Dear colleague,

the full width at half maximum of the energy line of your tunnel-junction detector, for photons of energy $E$, is
\begin{equation}
\Delta E_{\mathrm{FWHM}} = 2\sqrt{2\ln 2}\,\sqrt{\varepsilon E\left(F+1+\frac1m\right)} .
\label{eq:result}
\end{equation}
Here $\varepsilon$ is the mean photon energy spent per quasiparticle, $F$ is the Fano factor of the quasiparticle number, and $m$ is the mean number of times a quasiparticle tunnels before it is lost. The prefactor $2\sqrt{2\ln2}$ equals 2.355. I derive the formula below, and then put numbers into it for a model of a hafnium junction.

\paragraph{Premises and conventions.}
\begin{enumerate}
\item The photon creates $N$ quasiparticles with mean and variance
\begin{equation}
\bar N=\frac{E}{\varepsilon},\qquad \mathrm{Var}\,N=F\bar N ,
\label{eq:fano}
\end{equation}
where $\varepsilon$ and $F>0$ do not depend on $E$. For large $\bar N$ the variable $(N-\bar N)/\sqrt{F\bar N}$ tends to a standard normal variable.
\item The two electrodes are alike, with the same gap $\Delta$. In either one a quasiparticle tunnels at the constant rate $\Gamma_t$ and is lost at the constant rate $\Gamma_l$. Quasiparticles act independently of each other and of $N$.
\item The bias voltage $V_{\mathrm b}$ satisfies $0<eV_{\mathrm b}<\Delta$, with $e>0$ the elementary charge. Tunnelling is elastic and moves one electron at a time. Before each tunnelling event the quasiparticle has relaxed, by emitting phonons, to an energy $w$ with $\Delta\le w<\Delta+eV_{\mathrm b}$.
\item The pair current is suppressed, there are no thermal quasiparticles, the readout adds no noise, and the charge is collected until every quasiparticle is lost.
\end{enumerate}
The number $n$ of tunnelling events of one quasiparticle starts at zero: a quasiparticle lost before it tunnels has $n=0$ and is included in the mean $m$. Angle brackets denote averages.

\paragraph{Every passage adds charge of the same sign.}
Call the electrode from which the bias drives electrons the left one. A quasiparticle on the left can pass to the right as an electron. The bias supplies $eV_{\mathrm b}$, and the quasiparticle arrives with energy $w+eV_{\mathrm b}$.

A quasiparticle on the right can return as follows. A pair on the left breaks, one of its electrons crosses to the right and forms a pair with the quasiparticle there, and the other electron stays behind as a quasiparticle on the left. The excitation has moved from right to left, while an electron has moved from left to right. The bias has again supplied $eV_{\mathrm b}$, so the final energy is again $w+eV_{\mathrm b}$.

The two corresponding processes with an electron moving against the bias would leave a quasiparticle of energy $w-eV_{\mathrm b}<\Delta$. No such state exists, so they are forbidden. Each passage, in either direction, therefore sends one electron from left to right.

The passages also leave the number of quasiparticles unchanged. Creating two quasiparticles by tunnelling costs at least $2\Delta$, and the bias supplies less than $\Delta$. Removing two by tunnelling releases at least $2\Delta$, and the bias absorbs less than $\Delta$. After a passage the energy lies below $\Delta+2eV_{\mathrm b}$, so the phonons emitted in the next relaxation carry less than $2eV_{\mathrm b}<2\Delta$ in total and cannot break a pair.

The collected charge thus has the magnitude
\begin{equation}
Q=eS,\qquad S=\sum_{i=1}^{N}n_i ,
\label{eq:charge}
\end{equation}
where $n_i$ is the number of passages of quasiparticle $i$.

\paragraph{The distribution of $n$.}
A quasiparticle has survived a time $t$ without tunnelling or being lost with probability $e^{-(\Gamma_t+\Gamma_l)t}$. The probability that its next event is a passage is
\begin{equation}
p=\int_0^\infty \Gamma_t\,e^{-(\Gamma_t+\Gamma_l)t}\,dt=\frac{\Gamma_t}{\Gamma_t+\Gamma_l}.
\label{eq:p}
\end{equation}
The rates are constant and equal on both sides, so after each passage the same competition starts afresh. To have $n$ passages, the quasiparticle must win $n$ times and then lose once:
\begin{equation}
P(n)=(1-p)\,p^n,\qquad n=0,1,2,\ldots
\label{eq:geo}
\end{equation}
The generating function of this geometric distribution is
\begin{equation}
g(z)=\sum_{n=0}^{\infty}P(n)z^n=\frac{1-p}{1-pz}.
\end{equation}
Its first two derivatives at $z=1$ are
\begin{equation}
g'(1)=\langle n\rangle=\frac{p}{1-p},\qquad
g''(1)=\langle n(n-1)\rangle=\frac{2p^2}{(1-p)^2}.
\end{equation}
The first one, with Eq.~(\ref{eq:p}), gives the mean
\begin{equation}
m=\frac{p}{1-p}=\frac{\Gamma_t}{\Gamma_l}.
\label{eq:m}
\end{equation}
The second one is $2m^2$, and the variance follows:
\begin{equation}
v=\langle n(n-1)\rangle+\langle n\rangle-\langle n\rangle^2=2m^2+m-m^2=m^2+m .
\label{eq:v}
\end{equation}

\paragraph{The variance of the charge.}
Hold $N$ fixed first. Then $\langle S\rangle_N=Nm$. In $S^2$ there are $N$ diagonal terms, each with average $v+m^2$, and $N(N-1)$ off-diagonal terms, each with average $m^2$ by independence. Hence
\begin{equation}
\langle S^2\rangle_N=N(v+m^2)+N(N-1)m^2=Nv+N^2m^2 .
\end{equation}
Now average over $N$ and subtract the square of $\langle S\rangle=m\bar N$:
\begin{equation}
\mathrm{Var}\,S=\bar N v+m^2\left(\langle N^2\rangle-\bar N^2\right)
=\bar N v+m^2F\bar N .
\label{eq:varS}
\end{equation}
The first term is the scatter in what each quasiparticle delivers, and the second is the scatter in how many there are.

\paragraph{From charge to energy.}
The mean charge is $e m E/\varepsilon$, which is proportional to $E$. The calibrated energy reading is therefore
\begin{equation}
\hat E=\frac{\varepsilon}{m}\,S,\qquad \langle\hat E\rangle=\frac{\varepsilon}{m}\,m\bar N=E .
\end{equation}
Its variance follows from Eq.~(\ref{eq:varS}), with $\varepsilon\bar N=E$:
\begin{equation}
\sigma_E^2=\frac{\varepsilon^2}{m^2}\,\mathrm{Var}\,S
=\varepsilon E\left(F+\frac{v}{m^2}\right).
\label{eq:general}
\end{equation}
Equation~(\ref{eq:v}) gives $v/m^2=1+1/m$, so that
\begin{equation}
\sigma_E^2=\varepsilon E\left(F+1+\frac1m\right).
\label{eq:sigma}
\end{equation}

\paragraph{The shape of the line.}
To turn $\sigma_E$ into a full width we need the line shape. Let $\bar N$ grow at fixed $F$ and $m$, and consider
\begin{equation}
X=\frac{S-m\bar N}{\sqrt{\bar N}}
=\frac{1}{\sqrt{\bar N}}\sum_{i=1}^{N}(n_i-m)+\frac{m(N-\bar N)}{\sqrt{\bar N}} .
\end{equation}
Let $\varphi(q)=\langle e^{iq(n-m)}\rangle$. Since $n-m$ has mean zero and finite variance $v$, $\varphi(q)=1-vq^2/2+o(q^2)$ for small $q$. Averaging first over the $n_i$ at fixed $N$ gives the characteristic function
\begin{equation}
\langle e^{iuX}\rangle=\left\langle \varphi\!\left(\frac{u}{\sqrt{\bar N}}\right)^{\!N}
\exp\!\left(\frac{ium(N-\bar N)}{\sqrt{\bar N}}\right)\right\rangle .
\end{equation}
The ratio $N/\bar N$ has mean 1 and variance $F/\bar N$, which tends to zero, so $N/\bar N$ tends to 1 in probability. The first factor in the average then tends in probability to
\begin{equation}
\lim_{\bar N\to\infty}\left(1-\frac{vu^2}{2\bar N}\right)^{\bar N}=e^{-vu^2/2}.
\end{equation}
Both factors have modulus at most 1, so the first may be replaced by its limit inside the average. The average of the second tends to $e^{-m^2Fu^2/2}$ by the first premise. Together,
\begin{equation}
\langle e^{iuX}\rangle\;\to\;\exp\!\left[-\tfrac12\left(v+m^2F\right)u^2\right].
\end{equation}
This is the characteristic function of a Gaussian, and by L\'evy's continuity theorem $X$ tends to a Gaussian variable. Its variance $v+m^2F$ agrees with Eq.~(\ref{eq:varS}).

I take the line width to be that of the Gaussian with variance $\sigma_E^2$. It falls to half its maximum at a distance $x$ from the centre, where
\begin{equation}
e^{-x^2/(2\sigma_E^2)}=\tfrac12
\quad\Longrightarrow\quad
x=\sigma_E\sqrt{2\ln2}.
\end{equation}
The full width is $2x$, and inserting Eq.~(\ref{eq:sigma}) gives Eq.~(\ref{eq:result}).

\paragraph{Where the 1 and the $1/m$ come from.}
The two terms can be traced to two random processes. Let a quasiparticle live for a time $T$. Loss at the constant rate $\Gamma_l$ makes $T$ exponentially distributed, with mean $1/\Gamma_l$ and variance $1/\Gamma_l^2$. During a given lifetime the passages occur at the constant rate $\Gamma_t$, so their number is Poisson distributed with mean and variance $\Gamma_tT$. Adding the average of the conditional variance to the variance of the conditional mean gives
\begin{equation}
v=\langle\Gamma_tT\rangle+\Gamma_t^2\,\mathrm{Var}\,T
=\frac{\Gamma_t}{\Gamma_l}+\frac{\Gamma_t^2}{\Gamma_l^2}=m+m^2 ,
\end{equation}
in agreement with Eq.~(\ref{eq:v}). After division by $m^2$, the Poisson scatter of the passages is the $1/m$, and the scatter of the lifetimes is the 1. A larger $m$ reduces the former and leaves the latter untouched. At fixed $\varepsilon$, $E$ and $F$ the width thus decreases with $m$ towards
\begin{equation}
\lim_{m\to\infty}\Delta E_{\mathrm{FWHM}}=2\sqrt{2\ln2}\,\sqrt{\varepsilon E(F+1)} .
\label{eq:floor}
\end{equation}

\paragraph{A check on the counting convention.}
You might prefer to count the quasiparticles that tunnel at least once. Each of the $N$ quasiparticles belongs to this group with probability $p$, so the group has mean size $p\bar N$ and variance $\bar Np(1-p)+p^2F\bar N$. Its Fano factor is therefore $F'=1-p+pF$. Within the group, $n$ starts at 1 with $P'(n)=(1-p)p^{n-1}$. Its mean is $1/(1-p)$ and its variance is $p/(1-p)^2$, so its relative variance is $p$. The relative variance of the charge becomes
\begin{equation}
\frac{F'+p}{p\bar N}=\frac{1}{\bar N}\left(F+\frac1p\right)=\frac{1}{\bar N}\left(F+1+\frac1m\right),
\end{equation}
because $1/p=1+1/m$. The width does not depend on which group you count, provided that the Fano factor and the distribution of $n$ refer to the same group.

\paragraph{What repeated tunnelling costs.}
Suppose that each quasiparticle were removed right after its first passage, with $\Gamma_t$ and $\Gamma_l$ unchanged. Then $n$ is 1 with probability $p$ and 0 otherwise, with mean $p$ and variance $p(1-p)$. The steps that led to Eq.~(\ref{eq:general}) use the mean and variance of $n$ alone, so they apply with $p$ in place of $m$ and $p(1-p)$ in place of $v$:
\begin{equation}
\sigma_{E,1}^2=\varepsilon E\left(F+\frac{1-p}{p}\right)=\varepsilon E\left(F+\frac1m\right).
\label{eq:single}
\end{equation}
Repeated tunnelling multiplies the mean charge by $m/p=1+m$, and it adds $\varepsilon E$ to the variance of the energy reading.

\paragraph{Numbers for a model hafnium junction.}
Take both electrodes to have an assumed gap $\Delta=0.02$~meV, which corresponds to $\Delta/e=20$~$\mu$V, and an assumed bias energy $eV_{\mathrm b}=0.01$~meV. I set $\varepsilon=\kappa\Delta$ with an assumed $\kappa=1.7$, and assume $F=0.2$. The assumed rates are given by $1/\Gamma_t=500$~ns and $1/\Gamma_l=5000$~ns. All results below are those of this model.

Let the photon have the wavelength $\lambda=13.5$~nm, in the extreme ultraviolet. Its energy is $E=hc/\lambda=91.8$~eV. With $\varepsilon=0.0340$~meV it creates on average
\begin{equation}
\bar N=\frac{E}{\varepsilon}=2.70 \times 10^{6}
\end{equation}
quasiparticles. Equation~(\ref{eq:m}) gives $m=10$, and the bracket in Eq.~(\ref{eq:result}) is $F+1+1/m=1.30$. The line width is
\begin{equation}
\Delta E_{\mathrm{FWHM}}=0.150\ \mathrm{eV},\qquad
\frac{E}{\Delta E_{\mathrm{FWHM}}}=612 .
\end{equation}
The scatter of the lifetimes contributes 76.9\% of the variance. A longer lifetime at the same tunnelling rate can narrow the line no further than the limit in Eq.~(\ref{eq:floor}), which is 0.144~eV here. Removal after the first passage would give 0.0721~eV by Eq.~(\ref{eq:single}), with a mean charge smaller by the factor $1+m=11$.

How much can a larger $m$ still narrow the line, with and without repeated tunnelling? The plot shows both widths against $m=\Gamma_t/\Gamma_l$ for $E=91.8$ eV, $\varepsilon=0.0340$ meV and $F=0.2$. At the value of the model junction the curve for repeated tunnelling has nearly levelled off at its limit, while the curve for removal after the first passage lies well below that limit and is still falling.

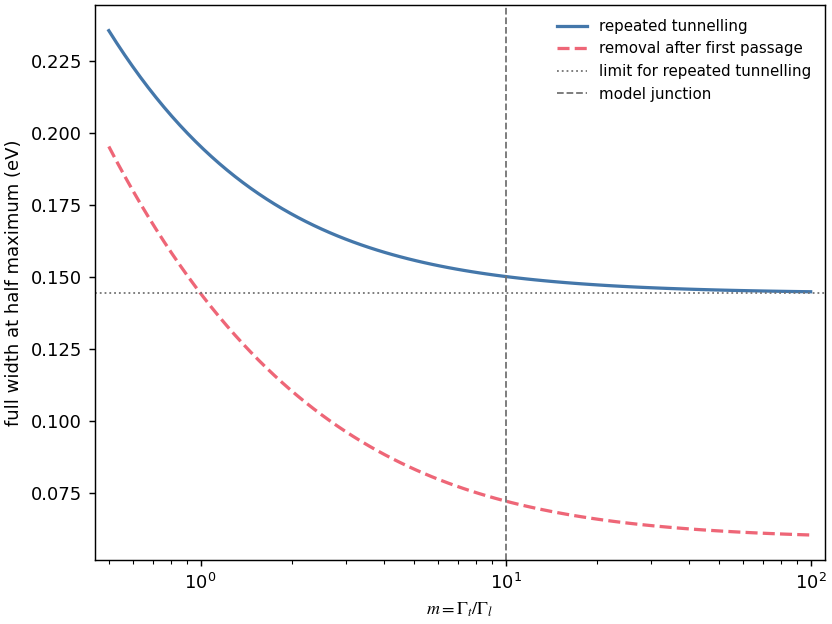

